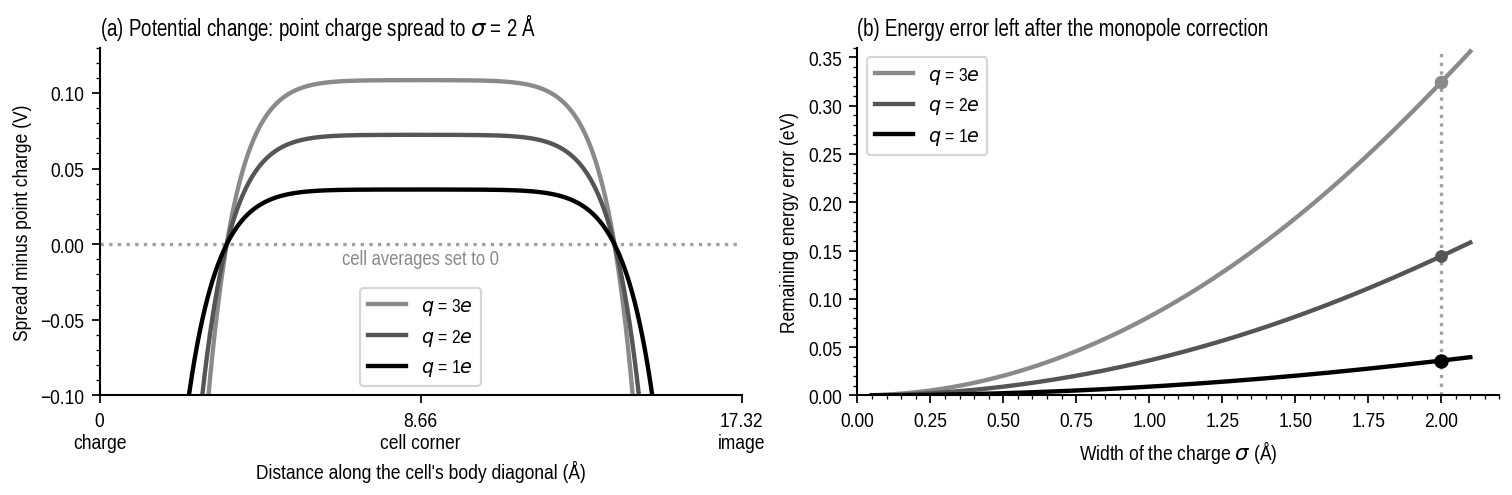

**Exercise.** A Gaussian charge $q$ of standard deviation $\sigma$ per axis sits in a periodic cubic cell of side $L=10$ Å, with a neutralizing background and uniform relative permittivity 10. Panel (b) shows its energy relative to the isolated charge, after the point-charge monopole correction.

For $q=3e$ and $\sigma=2$ Å, one scheme subtracts the remaining error in (b). Another subtracts $q$ times the potential change at the cell corner in (a). What error remains if both are applied? Could the other charges show whether your finding is a coincidence? Explain the finding.

**Solution.** The light grey plateau in (a) lies near 0.108 V, so the second scheme subtracts $3\times0.108\approx0.32$ eV. The light grey dot in (b) has the same height. The first subtraction brings the error to zero; the second leaves about $-0.32$ eV.

The other charges can't: plateaus scale as $q$ and dots as $q^2$, so a match at one charge guarantees the rest.

Spreading the charge lowers the cell-average potential relative to the region outside the charge; fixing the average at zero lifts the plateau by $\Delta V$. The charge also samples the background's curved potential, which raises its mean potential equally. Hence

$$\Delta E=\frac q2(\Delta V+\Delta V)=q\,\Delta V.$$

Both schemes remove this energy while neighbouring Gaussians barely overlap. In a real crystal, the medium near the defect isn't uniform, so the equality must be checked.